# Missing-cone fraction in X-ray laminography

A parallel X-ray beam makes an angle $a$ with the axis about which a flat sample turns. After a full turn, the projections leave a double cone of Fourier space unmeasured. Its axis is the rotation axis, its half-angle is $\pi/2-a$, and it fills the fraction $1-\sin a$ of any sphere centred at the origin. This appendix derives the result, gives the reconstruction of the measured part, and applies both to a model memory stack.

## 1. Premises and conventions

1. The rays are straight, parallel and monochromatic, and attenuation follows the Beer–Lambert law. The negative logarithm of the transmitted fraction is then the line integral of the attenuation coefficient $f(\mathbf r)$ along the ray.
2. The function $f$ is real and smooth, and it and all its derivatives decay faster than any power of $1/|\mathbf r|$. The integrals below then converge, and their order may be exchanged.
3. Each projection is recorded completely and without noise, on a plane normal to the beam.
4. The sample makes one full turn, with the rotation angle $\varphi$ running continuously from $0$ to $2\pi$.
5. The angle $a$ is taken between the beam line and the rotation axis, with $0<a\le\pi/2$.

The Fourier transform is

$$F(\mathbf k)=\int f(\mathbf r)\,e^{-i\mathbf k\cdot\mathbf r}\,d^3r,\qquad f(\mathbf r)=\frac{1}{(2\pi)^3}\int F(\mathbf k)\,e^{i\mathbf k\cdot\mathbf r}\,d^3k .$$

Coordinates are fixed to the sample, with $z$ along the rotation axis. In this frame the beam direction moves over a cone:

$$\mathbf n(\varphi)=(\sin a\cos\varphi,\ \sin a\sin\varphi,\ \cos a).$$

A point $\mathbf k$ is called *measured* if at least one projection supplies $F(\mathbf k)$ directly, in the sense of the next section.

## 2. One projection gives one plane

Let $\mathbf s$ be a vector in the plane normal to $\mathbf n$. The projection at angle $\varphi$ is

$$P_\varphi(\mathbf s)=\int_{-\infty}^{\infty} f(\mathbf s+t\,\mathbf n)\,dt .$$

Take its two-dimensional Fourier transform at a vector $\mathbf k$ that also lies in this plane:

$$\hat P_\varphi(\mathbf k)=\int P_\varphi(\mathbf s)\,e^{-i\mathbf k\cdot\mathbf s}\,d^2s=\int\!\!\int f(\mathbf s+t\,\mathbf n)\,e^{-i\mathbf k\cdot\mathbf s}\,dt\,d^2s .$$

Set $\mathbf r=\mathbf s+t\,\mathbf n$. This is a change between orthonormal coordinates, so $d^2s\,dt=d^3r$. Since $\mathbf k\cdot\mathbf n=0$, also $\mathbf k\cdot\mathbf r=\mathbf k\cdot\mathbf s$. Hence

$$\hat P_\varphi(\mathbf k)=F(\mathbf k)\qquad\text{for }\mathbf k\cdot\mathbf n(\varphi)=0 .$$

This is the Fourier slice theorem. Each view supplies $F$ on the plane through the origin normal to the beam. The measured set is therefore the union of these planes over the full turn.

## 3. The union of the planes

Write $\mathbf k$ in spherical coordinates, with polar angle $\theta$ from the rotation axis, azimuth $\psi$ and length $k>0$:

$$\mathbf k=k(\sin\theta\cos\psi,\ \sin\theta\sin\psi,\ \cos\theta).$$

The scalar product with the beam direction is

$$\mathbf k\cdot\mathbf n(\varphi)=k\left[\sin\theta\sin a\cos(\varphi-\psi)+\cos\theta\cos a\right].$$

As $\varphi$ runs through a full turn, $\cos(\varphi-\psi)$ takes every value from $-1$ to $1$. The bracket therefore covers the closed interval centred at $\cos\theta\cos a$ with half-width $\sin\theta\sin a$. This interval contains zero if and only if

$$|\cos\theta|\cos a\le\sin\theta\sin a .$$

Both sides are non-negative, so squaring gives an equivalent condition:

$$\cos^2\theta\cos^2a\le(1-\cos^2\theta)\sin^2a .$$

Moving the last term to the left and using $\cos^2a+\sin^2a=1$ gives $\cos^2\theta\le\sin^2a$, or

$$|\cos\theta|\le\sin a .$$

The unmeasured set $C$ is the complement, $|\cos\theta|>\sin a$. Because $\sin a=\cos(\pi/2-a)$ and the cosine decreases on $[0,\pi]$, this means

$$\theta<\frac{\pi}{2}-a\qquad\text{or}\qquad \pi-\theta<\frac{\pi}{2}-a .$$

These are the two halves of an open double cone about the rotation axis, with half-angle $\pi/2-a$.

**The need for a full turn.** For $a<\pi/2$, consider the upper surface of the cone, where $\cos\theta=\sin a$ and $\sin\theta=\cos a$. The bracket becomes $\sin a\cos a\,[\cos(\varphi-\psi)+1]$. It vanishes at the single angle $\varphi=\psi+\pi$, up to full turns. Every azimuth $\psi$ on this surface thus requires its own rotation angle, and together they require the full turn.

**Invisible structure.** Let $g$ satisfy premise 2 and have a Fourier transform that vanishes outside $C$. Every measured plane avoids $C$, so the transform of every projection of $g$ is zero, and so is every projection. The objects $f$ and $f+g$ give identical data. Under the stated premises the data alone cannot determine the content of the cone.

## 4. The missing fraction

Consider the solid sphere $k\le Q$ in Fourier space. With $u=\cos\theta$, the volume element is $k^2\,dk\,du\,d\psi$. The two halves of the cone contribute equally:

$$V_C=2\int_0^Q k^2\,dk\int_0^{2\pi}d\psi\int_{\sin a}^{1}du=\frac{4\pi Q^3}{3}\,(1-\sin a).$$

Division by the volume $4\pi Q^3/3$ of the sphere gives

$$\boxed{\,\eta=1-\sin a\,}$$

The radius $Q$ cancels, so the fraction does not depend on the resolution limit chosen. At $a=\pi/2$ the condition $|\cos\theta|>1$ has no solution. The cone is empty, and full tomography is recovered.

The quantity $\eta$ is a fraction of volume. It is also the fraction of spectral power $|F|^2$ in the cone if this power is non-zero and depends on $k$ alone, since the radial integral then cancels in the same way.

The missing fraction falls steeply while the beam is close to the rotation axis and levels off towards zero as the beam approaches the perpendicular, so a small departure from full tomography costs little of Fourier space. The curve shows $\eta=1-\sin a$ against the beam angle $a$, for a full turn of the sample; no other parameter enters.

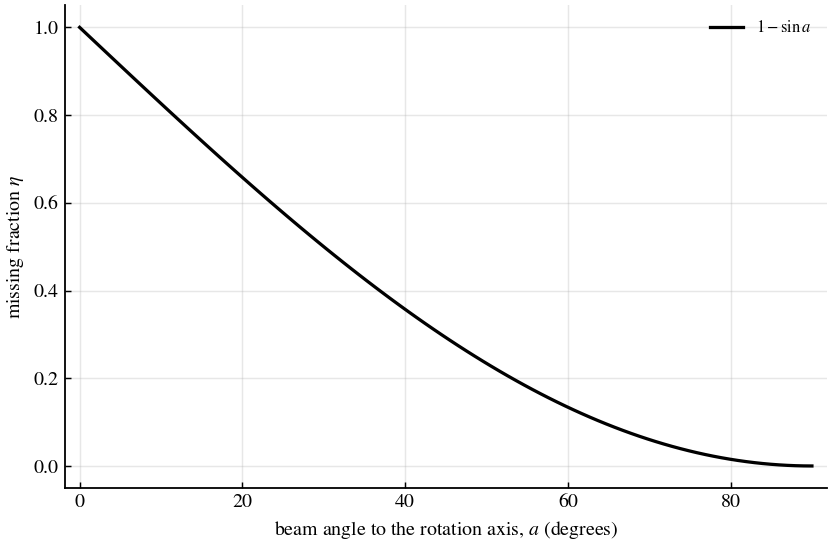

## 5. The same volume counted through the views

The measured volume can also be found by adding up the planes. This second route yields the reconstruction formula as well. In the plane normal to $\mathbf n(\varphi)$, choose the orthonormal vectors

$$\mathbf e_1=(-\sin\varphi,\ \cos\varphi,\ 0),\qquad \mathbf e_2=(-\cos a\cos\varphi,\ -\cos a\sin\varphi,\ \sin a).$$

On the detector, $\mathbf e_2$ points along the projected rotation axis and $\mathbf e_1$ across it. A measured point is

$$\mathbf k=q_1\mathbf e_1(\varphi)+q_2\mathbf e_2(\varphi).$$

The volume element follows from the component of $\partial\mathbf k/\partial\varphi$ along $\mathbf n$, because $\mathbf e_1\times\mathbf e_2=\mathbf n$. Differentiation gives

$$\frac{\partial\mathbf e_1}{\partial\varphi}\cdot\mathbf n=-\sin a,\qquad \frac{\partial\mathbf e_2}{\partial\varphi}=-\cos a\,\mathbf e_1,\qquad \frac{\partial\mathbf e_2}{\partial\varphi}\cdot\mathbf n=0 .$$

The Jacobian is therefore $-q_1\sin a$, and its magnitude is $|q_1|\sin a$.

Next, count how often each point is covered. For $|\cos\theta|<\sin a$, the zero of the bracket in Section 3 lies strictly inside its range. The equation for $\cos(\varphi-\psi)$ then has two solutions per turn. The surface $|\cos\theta|=\sin a$ has no volume. Hence, for any integrable function $G$ on the measured set $M$,

$$\int_M G(\mathbf k)\,d^3k=\frac12\int_0^{2\pi}d\varphi\int\!\!\int \sin a\,|q_1|\,G(q_1\mathbf e_1+q_2\mathbf e_2)\,dq_1\,dq_2 .$$

For the volume inside $k\le Q$, set $G=1$ there and $G=0$ outside. In plane polar coordinates,

$$\int\!\!\int_{q_1^2+q_2^2\le Q^2}|q_1|\,dq_1\,dq_2=\int_0^Q q^2\,dq\int_0^{2\pi}|\cos\chi|\,d\chi=\frac{4Q^3}{3}.$$

The measured volume is then $\pi\sin a\cdot 4Q^3/3$, the fraction $\sin a$ of the sphere. It complements the missing fraction found in Section 4.

## 6. Reconstruction of the measured part

Define $f_M$ as the function obtained by keeping $F$ on $M$ and setting it to zero in $C$. Apply the integration rule of Section 5 to the inverse transform, with $F=\hat P_\varphi$ on each plane:

$$f_M(\mathbf r)=\frac{\sin a}{2(2\pi)^3}\int_0^{2\pi}d\varphi\int\!\!\int |q_1|\,\hat P_\varphi(q_1,q_2)\,e^{i(q_1\mathbf e_1+q_2\mathbf e_2)\cdot\mathbf r}\,dq_1\,dq_2 .$$

Each projection is multiplied by $|q_1|$ in its Fourier plane and then spread back along the beam.

**A small round feature.** The formula shows how the missing cone changes an object. Take a Gaussian contrast feature centred at the origin:

$$f(\mathbf r)=e^{-r^2/(2\sigma^2)},\qquad F(\mathbf k)=(2\pi)^{3/2}\sigma^3e^{-\sigma^2k^2/2}.$$

At the point $(0,0,z)$ on the rotation axis, $\mathbf e_1\cdot\mathbf r=0$ and $\mathbf e_2\cdot\mathbf r=z\sin a$ for every view. The rotation integral gives $2\pi$, and the two remaining integrals are

$$\int_{-\infty}^{\infty}|q_1|\,e^{-\sigma^2q_1^2/2}\,dq_1=\frac{2}{\sigma^2},$$

$$\int_{-\infty}^{\infty}e^{-\sigma^2q_2^2/2}\,e^{iq_2z\sin a}\,dq_2=\frac{\sqrt{2\pi}}{\sigma}\,e^{-z^2\sin^2a/(2\sigma^2)} .$$

Multiplying all factors, the powers of $2\pi$ and $\sigma$ cancel:

$$f_M(0,0,z)=\sin a\;e^{-z^2\sin^2a/(2\sigma^2)} .$$

The peak is reduced by the factor $\sin a$. The axial profile remains Gaussian, with its width parameter increased from $\sigma$ to $\sigma/\sin a$.

## 7. Harmonics of a layered, patterned stack

Let the layers be normal to the rotation axis, with vertical period $d$. Let a square array of vertical channels have lateral period $p$. The harmonics of this structure have the wave vectors

$$\mathbf G=2\pi\left(\frac{m}{p},\ \frac{n}{p},\ \frac{l}{d}\right),\qquad m,n,l\ \text{integers}.$$

To satisfy premise 2, take a finite sum of these harmonics and multiply it by a smooth, rapidly decaying envelope whose transform vanishes outside a ball of radius $\varepsilon$. Each harmonic then occupies a ball of radius $\varepsilon$ about its $\mathbf G$. If $\mathbf G$ lies inside the open cone, the whole ball does so for sufficiently small $\varepsilon$. The same holds for a $\mathbf G$ in the interior of the measured set.

For $a<\pi/2$, the condition $|\cos\theta|\cos a>\sin\theta\sin a$ places a harmonic in the missing cone when

$$\sqrt{m^2+n^2}<\frac{p\,|l|}{d\tan a}.$$

Every harmonic with $m=n=0$ and $l\ne0$ satisfies this inequality. These harmonics describe the periodic variation of the laterally averaged layers, which is therefore missing at any $a<\pi/2$. Harmonics that combine the layer period with a sufficiently fine lateral variation are measured.

## 8. Numerical illustration: a memory stack

A model memory stack is imaged with its layer normal along the rotation axis and the beam at $a=$ 55° to that axis. The missing double cone has a half-angle of 35°. The missing fraction is

$$\eta=1-\sin a,$$

which evaluates to 0.181. The measured fraction is 0.819.

The model stack has an assumed layer period $d=$ 50 nm and an assumed channel period $p=$ 150 nm. For the first layer harmonic, $|l|=1$, the limit on $\sqrt{m^2+n^2}$ is 2.10. The lateral orders $(0,0)$, $(1,0)$, $(1,1)$ and $(2,0)$ lie below it and are missing. The order $(2,1)$, with $\sqrt{m^2+n^2}=\sqrt5$, lies above it and is measured.

A Gaussian contrast feature in this stack, with an assumed width parameter $\sigma=$ 20 nm, appears in $f_M$ with an axial width parameter of 24.4 nm and a peak equal to 0.819 of its true value.